# Appendix A. The Hubbard exchange vertex and the compressibility sum rule

The static, long-wavelength polarizability of the electron gas follows either from a vertex equation or from the second density derivative of the energy. Both routes are worked out below with exchange as the interaction effect. Hubbard's approximation to the vertex equation gives twice the exchange correction required by the energy, whereas the ladder solved together with its self-energy reproduces that correction.

## A.1 Premises and conventions

The system is a homogeneous, spin-unpolarized electron gas at zero temperature in a rigid neutralizing background. Hartree atomic units are used ($\hbar=m=e^2/4\pi\varepsilon_0=1$), so that the Coulomb interaction is $v(q)=4\pi/q^2$. We write $\int_{\mathbf k}$ for $\int d^3k/(2\pi)^3$ and $f_{\mathbf k}=\theta(k_F-k)$ for the occupation per spin. The density $n$, the free density of states $N_0$ at the Fermi level (both spins) and the Thomas–Fermi wave number are

$$
n=\frac{k_F^3}{3\pi^2}=\frac{3}{4\pi r_s^3},\qquad N_0=\frac{k_F}{\pi^2},\qquad q_{TF}^2=4\pi N_0=\frac{4k_F}{\pi}. \tag{A1}
$$

The strength of exchange is measured by

$$
\lambda=\frac{1}{\pi k_F}=\frac{q_{TF}^2}{4k_F^2}=\frac1\pi\left(\frac{4}{9\pi}\right)^{1/3}r_s , \tag{A2}
$$

that is, $\lambda$ = 0.166 $r_s$.

The perturbation is a weak, spin-independent potential energy $\delta V_{\rm ext}$ of wave vector $\mathbf q$. It is static: the frequency is set to zero before any limit in $q$ is taken. The proper polarizability $P$ relates the induced density to the sum $\delta V$ of the external and Hartree potentials,

$$
\delta n=P\,\delta V,\qquad \delta V=\delta V_{\rm ext}+v\,\delta n . \tag{A3}
$$

Hence $\delta V=\delta V_{\rm ext}/\epsilon$, with the dielectric function $\epsilon=1-vP$. Let $\chi_0$ be the polarizability of free electrons, which is negative in this convention. The local-field factor $G(q)$ is defined by

$$
\frac1P=\frac1{\chi_0}+v\,G . \tag{A4}
$$

Equations (A3) and (A4) give the full response $\delta n/\delta V_{\rm ext}=\chi_0/[1-v(1-G)\chi_0]$. The choice $G=0$ is the random-phase approximation (RPA).

## A.2 The exchange ladder

We take the self-energy to be the Fock term. In the uniform gas the one-particle energies are then

$$
E_{\mathbf k}=\frac{k^2}{2}+\Sigma(k),\qquad \Sigma(k)=-\int_{\mathbf k'}v(\mathbf k-\mathbf k')\,f_{\mathbf k'} . \tag{A5}
$$

Suppose that the one-particle Hamiltonian acquires a small matrix element between $\mathbf k$ and $\mathbf k+\mathbf q$. Writing it as $\Gamma(\mathbf k,\mathbf q)\,\delta V$ defines the vertex $\Gamma$. First-order perturbation theory gives the change of the density matrix of one spin as

$$
\delta\rho(\mathbf k+\mathbf q,\mathbf k)=L(\mathbf k,\mathbf q)\,\Gamma(\mathbf k,\mathbf q)\,\delta V,\qquad
L=\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{E_{\mathbf k}-E_{\mathbf k+\mathbf q}} . \tag{A6}
$$

The Fock operator is linear in the density matrix and connects equal spins, so it changes by

$$
\delta\Sigma(\mathbf k+\mathbf q,\mathbf k)=-\int_{\mathbf k'}v(\mathbf k-\mathbf k')\,\delta\rho(\mathbf k'+\mathbf q,\mathbf k') . \tag{A7}
$$

Self-consistency requires $\Gamma\,\delta V=\delta V+\delta\Sigma$. Inserting (A6) in (A7) and dividing by $\delta V$ yields the static Bethe–Salpeter equation for the vertex,

$$
\Gamma(\mathbf k,\mathbf q)=1-\int_{\mathbf k'}v(\mathbf k-\mathbf k')\,L(\mathbf k',\mathbf q)\,\Gamma(\mathbf k',\mathbf q). \tag{A8}
$$

Summing (A6) over momenta and both spins gives

$$
P(q)=2\int_{\mathbf k}L(\mathbf k,\mathbf q)\,\Gamma(\mathbf k,\mathbf q). \tag{A9}
$$

Iteration of (A8) generates the exchange ladder, each step adding one rung $v(\mathbf k-\mathbf k')$ between the electron and the hole. With $\Gamma=1$ and free energies, for which we denote $L$ by $L_0$, Eq. (A9) reduces to $\chi_0=2\int_{\mathbf k}L_0$. As $q\to0$ the difference quotient $L_0$ becomes $-\delta(k-k_F)/k_F$, and therefore

$$
\chi_0(q\to0)=-\frac{k_F}{\pi^2}=-N_0 . \tag{A10}
$$

## A.3 Hubbard's approximation

Two further premises make (A8) algebraic. First, the self-energy is dropped from the propagators, so that $L$ becomes $L_0$. Second, the rung is replaced by an effective average that is independent of $\mathbf k$ and $\mathbf k'$,

$$
v(\mathbf k-\mathbf k')\;\to\;w(q)=\frac{4\pi}{q^2+\xi k_F^2}. \tag{A11}
$$

Hubbard's choice is $\xi=1$. We keep the positive constant $\xi$ free in order to compare it with the sum rule.

The right-hand side of (A8) now has no dependence on $\mathbf k$, so neither has $\Gamma$. Since $\int_{\mathbf k}L_0=\chi_0/2$, the equation reads $\Gamma=1-\tfrac12w\chi_0\Gamma$, and

$$
\Gamma(q)=\frac{1}{1+\tfrac12w\chi_0},\qquad P=\chi_0\Gamma,\qquad \frac1P=\frac1{\chi_0}+\frac w2 . \tag{A12}
$$

Comparison with (A4) gives $G=w/2v$, or

$$
G_\xi(q)=\frac{q^2}{2(q^2+\xi k_F^2)},\qquad G_H(q)=\frac{q^2}{2(q^2+k_F^2)} . \tag{A13}
$$

The factor 1/2 arises because the Hartree potential is produced by both spins, while a rung acts within one spin. At long wavelength Hubbard's factor behaves as

$$
G_H(q)\simeq\frac{q^2}{2k_F^2}\qquad(q\to0). \tag{A14}
$$

## A.4 The compressibility sum rule

Let $u(n)$ be the energy per volume of the uniform neutral gas, the background being adjusted to the density and carrying no energy of its own. The chemical potential is $\mu=u'(n)$ and the pressure is $p=n\mu-u$. The compressibility $\kappa$ is then given by

$$
\frac1\kappa=n\frac{dp}{dn}=n^2\frac{d\mu}{dn}. \tag{A15}
$$

We assume local equilibrium at long wavelength. This means that, once the electrostatic energy of the mean charge density has been separated off, the remaining internal energy of a slowly modulated gas tends to $\int u(n(\mathbf r))\,d^3r$. Making the total energy stationary at fixed particle number gives

$$
\mu\big(n(\mathbf r)\big)+\delta V(\mathbf r)=\text{const}.
$$

The potential that appears is $\delta V$, because variation of the electrostatic energy supplies the Hartree term of (A3). For a Fourier component with small nonzero $q$ the constant drops out, and linearization gives $(d\mu/dn)\,\delta n=-\delta V$. Thus

$$
P(q\to0)=-\frac{dn}{d\mu}=-n^2\kappa . \tag{A16}
$$

For free electrons $\mu=k_F^2/2$ and $dn/dk_F=k_F^2/\pi^2$, so their compressibility $\kappa_0$ obeys $n^2\kappa_0=N_0$, in agreement with (A10). Inserting (A10) and (A16) in (A4) gives $vG\to(1-\kappa_0/\kappa)/N_0$. With $4\pi N_0=q_{TF}^2$ this is the compressibility sum rule,

$$
G(q)\simeq\left(1-\frac{\kappa_0}{\kappa}\right)\frac{q^2}{q_{TF}^2}\qquad(q\to0). \tag{A17}
$$

The same ratio fixes the screening wave number $q_s$, defined through the long-wavelength dielectric function:

$$
q_s^2\equiv\lim_{q\to0}q^2\epsilon(q)=4\pi n^2\kappa=q_{TF}^2\,\frac{\kappa}{\kappa_0}. \tag{A18}
$$

## A.5 The compressibility with exchange

We evaluate $u$ in the filled Fermi sphere, which gives the energy to first order in the interaction. The angular integration in (A5) leaves

$$
\Sigma(k)=-\frac1{\pi k}\int_0^{k_F}k'\ln\left|\frac{k+k'}{k-k'}\right|dk' .
$$

The integrand has the antiderivative $\tfrac12(k'^2-k^2)\ln|(k+k')/(k-k')|+kk'$. With $x=k/k_F$,

$$
\Sigma(k)=-\frac{k_F}{\pi}\left[1+\frac{1-x^2}{2x}\ln\left|\frac{1+x}{1-x}\right|\right]. \tag{A19}
$$

In the exchange energy per volume, the factor 2 for spin cancels the factor 1/2 that prevents double counting of pairs:

$$
u_x=\int_{\mathbf k}f_{\mathbf k}\Sigma(k)=-\frac{k_F^4}{2\pi^3}\int_0^1\left[x^2+\frac{x(1-x^2)}{2}\ln\frac{1+x}{1-x}\right]dx .
$$

The first term integrates to 1/3. The second is integrated by parts, with $-(1-x^2)^2/8$ as the antiderivative of the prefactor of the logarithm. The boundary terms vanish, leaving $\tfrac14\int_0^1(1-x^2)\,dx=1/6$. Adding the kinetic energy $2\int_{\mathbf k}f_{\mathbf k}k^2/2$, we obtain

$$
u=\frac{k_F^5}{10\pi^2}-\frac{k_F^4}{4\pi^3},\qquad \mu=\frac{k_F^2}{2}-\frac{k_F}{\pi}. \tag{A20}
$$

One more derivative gives the compressibility $\kappa_x$ with exchange,

$$
\frac{\kappa_0}{\kappa_x}=N_0\frac{d\mu}{dn}=1-\frac1{\pi k_F}=1-\lambda . \tag{A21}
$$

Because $\lambda/q_{TF}^2=1/4k_F^2$ by (A2), the sum rule (A17) becomes

$$
G_x(q)\simeq\frac{q^2}{4k_F^2}\qquad(q\to0). \tag{A22}
$$

Hubbard's limit (A14) is twice this at every density. Equivalently, inserting (A13) in (A17) assigns to the approximate vertex the compressibility

$$
\frac{\kappa_0}{\kappa_\xi}=1-\frac{2\lambda}{\xi},\qquad \frac{\kappa_0}{\kappa_H}=1-2\lambda . \tag{A23}
$$

The mismatch between (A21) and Hubbard's value is linear in $r_s$. It therefore cannot be removed by a correlation term in $\kappa_0/\kappa$ that vanishes faster than $r_s$ at high density. Hubbard's $P(q\to0)$ diverges at $\lambda=1/2$, or $r_s$ = 3.01, whereas $\kappa_x$ stays finite up to $\lambda=1$, or $r_s$ = 6.03.

## A.6 The ladder at long wavelength

To locate the mismatch, we return to (A8) without the two premises of Section A.3. In the rung and in the self-energy we use the regularized interaction $v_s(Q)=4\pi/(Q^2+s^2)$, where $Q$ is the momentum transfer. The limit $q\to0$ is taken at fixed $s$, and then $s\to0$.

For two momenta on the Fermi surface at relative angle $\theta$, the transfer obeys $Q^2=2k_F^2(1-\cos\theta)$. With $\langle\cdots\rangle=\tfrac12\int_{-1}^{1}d(\cos\theta)\cdots$, define

$$
A=\frac{k_F^2}{2\pi^2}\langle v_s\rangle,\qquad B=\frac{k_F^2}{2\pi^2}\langle v_s\cos\theta\rangle . \tag{A24}
$$

**Self-energy.** Equation (A5) is a convolution, so the gradient with respect to $\mathbf k$ can be moved onto the occupation, for which $\nabla f_{\mathbf k'}=-\hat{\mathbf k}'\,\delta(k'-k_F)$. Projecting on $\hat{\mathbf k}$ gives $d\Sigma/dk=B$ at $k_F$. The slope of the dispersion at the Fermi surface is thus

$$
E_F'=k_F+B . \tag{A25}
$$

**Vertex.** As $q\to0$, $L$ tends to $-\delta(k-k_F)/E_F'$. The kernel of (A8) is then confined to the Fermi surface and is rotationally invariant. Acting on a constant, it multiplies that constant by $A/E_F'$, so the ladder is a geometric series:

$$
\Gamma=\sum_{j=0}^{\infty}\left(\frac{A}{E_F'}\right)^j=\frac{E_F'}{E_F'-A}. \tag{A26}
$$

Equation (A9) gives $P=-k_F^2\Gamma/(\pi^2E_F')$. Using (A25),

$$
-\frac{N_0}{P(q\to0)}=1-\frac{A-B}{k_F}=1-\frac{N_0}{2}\big\langle v_s\,(1-\cos\theta)\big\rangle . \tag{A27}
$$

**Angular averages.** With $\sigma=s/k_F$, the integrals in (A24) are

$$
A=\frac1{2\pi}\ln\left(1+\frac4{\sigma^2}\right),\qquad
A-B=\frac1\pi\left[1-\frac{\sigma^2}{4}\ln\left(1+\frac4{\sigma^2}\right)\right]. \tag{A28}
$$

Since $A>0$ and $A-B<1/\pi$, we have $E_F'-A>k_F(1-\lambda)$, and the series (A26) converges for every $s>0$ provided that $\lambda<1$.

As $s\to0$, $A$ diverges logarithmically. The bare rung therefore has no finite Fermi-surface average that $w(0)$ could represent. The self-energy term $B$ has the same divergence, and the difference tends to $1/\pi$. Equation (A27) becomes

$$
-\frac{N_0}{P(q\to0)}=1-\lambda , \tag{A29}
$$

which coincides with (A16) and (A21). The ladder built on Fock propagators satisfies the sum rule, so the factor of two is introduced by the premises of Section A.3.

Equation (A27) also identifies the constant that a momentum-independent rung must take when it is used with free propagators. From (A12), $-N_0/P\to1-\tfrac12N_0w(0)$, and matching the two expressions requires

$$
w(0)=\lim_{s\to0}\big\langle v_s(1-\cos\theta)\big\rangle=\frac{4\pi}{2k_F^2}. \tag{A30}
$$

The weight $1-\cos\theta$ cancels the angular dependence of the Coulomb denominator and leaves $2k_F^2$ where Hubbard's choice has $k_F^2$. Within the family (A13), the sum rule with exchange therefore selects $\xi=2$:

$$
G_2(q)=\frac{q^2}{2(q^2+2k_F^2)} . \tag{A31}
$$

The selection of $\xi=2$ by the sum rule can be seen when $G_2$ and Hubbard's $G_H$ are plotted on logarithmic axes against $q/k_F$, a variable in which neither depends on the density. At small $q$, $G_2$ merges with the limit $q^2/4k_F^2$ of (A22), whereas $G_H$ runs parallel to it, higher by a factor of two. At large $q$ both factors approach 1/2, so the choice of $\xi$ matters most at long wavelength.

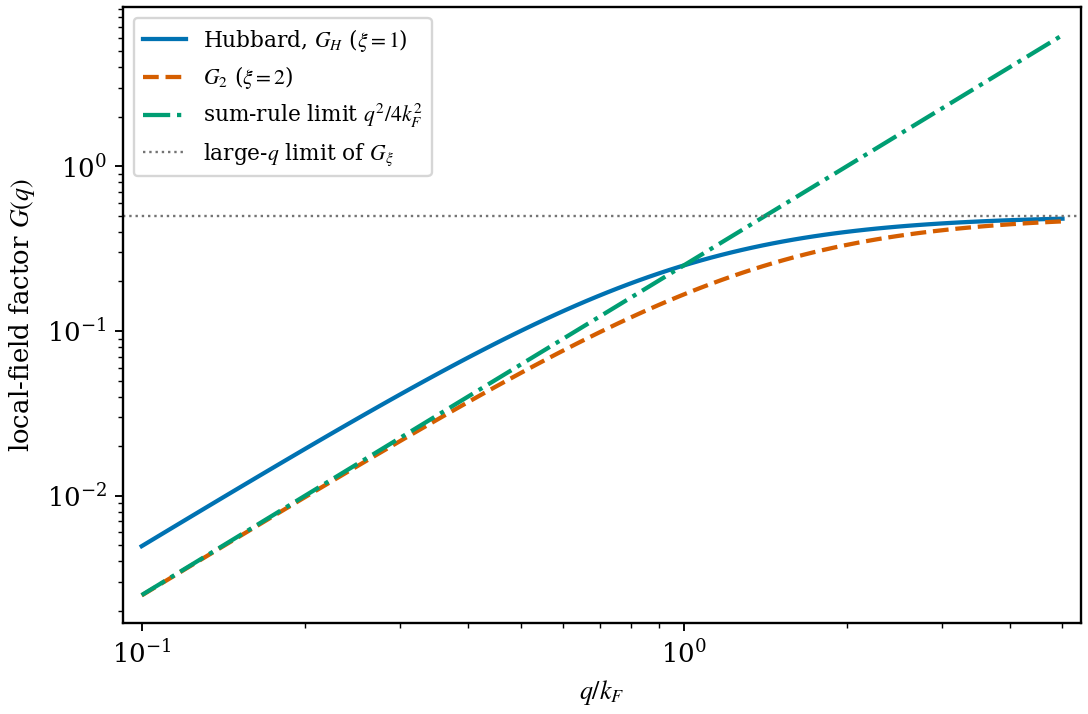

## A.7 Numerical illustration: the electron gas for aluminium

We model the conduction electrons of aluminium by the uniform gas with $r_s$ = 2.07; the values below are those of this model. Equation (A1) gives $n$ = 1.82 × 10²³ cm⁻³, $k_F$ = 1.75 Å⁻¹ and $q_{TF}$ = 2.05 Å⁻¹. The coupling is $\lambda$ = 0.343. It lies below 1/2, so both $\kappa_x$ and $\kappa_H$ are positive. Equations (A18), (A21) and (A23) then give the following long-wavelength quantities.

| Quantity | RPA | Sum rule with exchange ($\xi=2$) | Hubbard ($\xi=1$) |
|---|---|---|---|
| $\lim_{q\to0}k_F^2G/q^2$ | 0 | 1/4 | 1/2 |
| $\kappa_0/\kappa$ | 1 | 0.657 | 0.313 |
| $\lim_{q\to0}P/\chi_0=\kappa/\kappa_0$ | 1 | 1.52 | 3.19 |
| $1/\kappa$ (GPa) | 227 | 149 | 71.1 |
| $q_s$ (Å⁻¹) | 2.05 | 2.53 | 3.67 |

At this density the factor of two in the small-$q$ coefficient of $G$ makes Hubbard's compressibility larger than the exchange value by the factor $(1-\lambda)/(1-2\lambda)$ = 2.10, and his screening wave number larger by the factor 1.45.